In a disordered insulating sheet at zero temperature, the density of localised states $g$ vanishes at the chemical potential because the electrons' repulsion, $A/r$, is long-ranged. Moving an electron from a filled level at $-\varepsilon'$ to an empty one at $\varepsilon$ must not release energy, so the two sites lie at least $A/(\varepsilon+\varepsilon')$ apart. If partners are scattered independently, the bare density $g_0$ is reduced by the probability that none lies closer:

$$g(\varepsilon)=g_0\exp\left[-\pi A^2\int_0^\infty\frac{g(\varepsilon')\,d\varepsilon'}{(\varepsilon+\varepsilon')^2}\right].\tag{1}$$

Passing power laws once through the right-hand side reverses their order at low energy (Fig. 1). The quadratic trial, the most depleted in (a), levels off in (b). Its plateau, at $g/g_0\approx0.14\approx e^{-2}$, corresponds to a mean of two forbidden partners: too few to bring the density to zero.

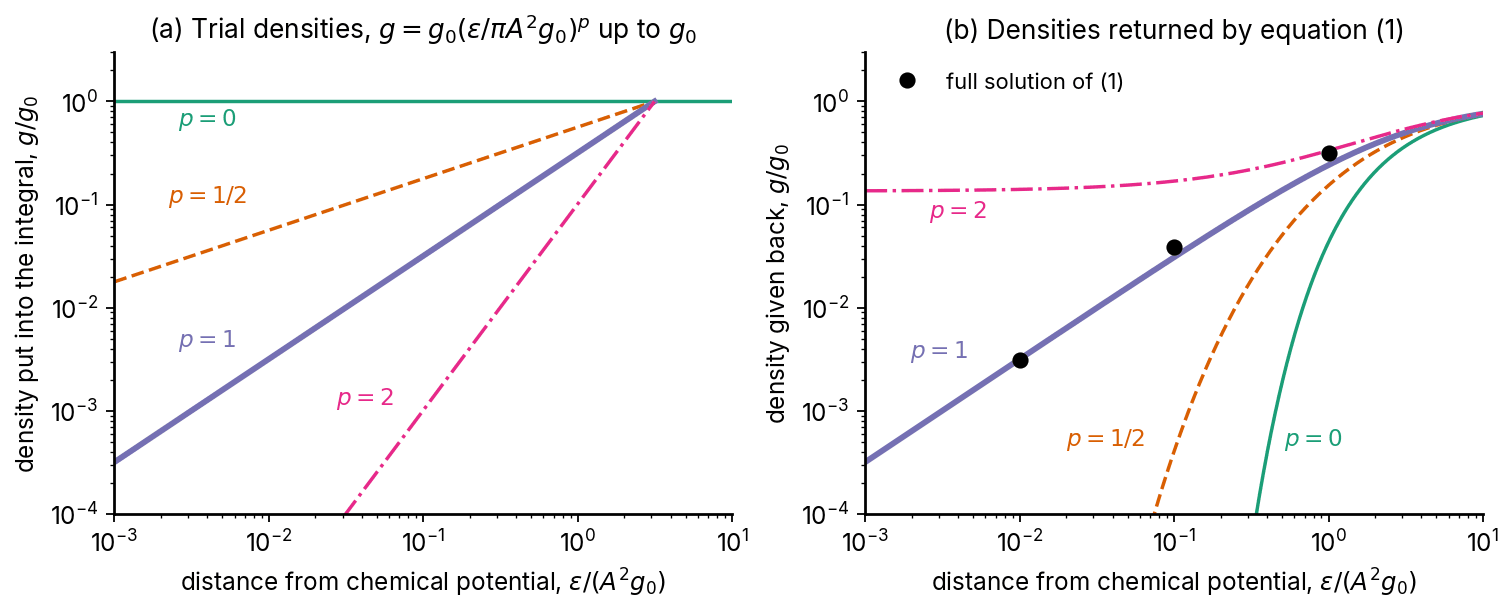

**Figure 1.** Self-consistency test of the Coulomb gap. (a) Trial densities with exponent $p$, capped at $g_0$. (b) Densities obtained by inserting each trial once into the integral of equation (1). Dots: numerical self-consistent solution. Colours and line styles match between panels.

For $p=0$ and $p=1/2$ the number of forbidden partners instead grows as an inverse power of $\varepsilon$, and the returned curves plunge ever more steeply. Only the violet line keeps its low-energy slope. Each decade towards the chemical potential adds $\ln 10\approx2.3$ forbidden partners, which cuts the density tenfold, exactly as a linear law requires. This balance also fixes the prefactor: a linear trial twice as high would add twice as many partners per decade and return a quadratic density. Hence $g\simeq|\varepsilon|/(\pi A^2)$ at low energy, whatever the value of $g_0$. The prefactor relies on the independent-partner assumption; reweighting the exponent in (1) would change it, but not the linear power.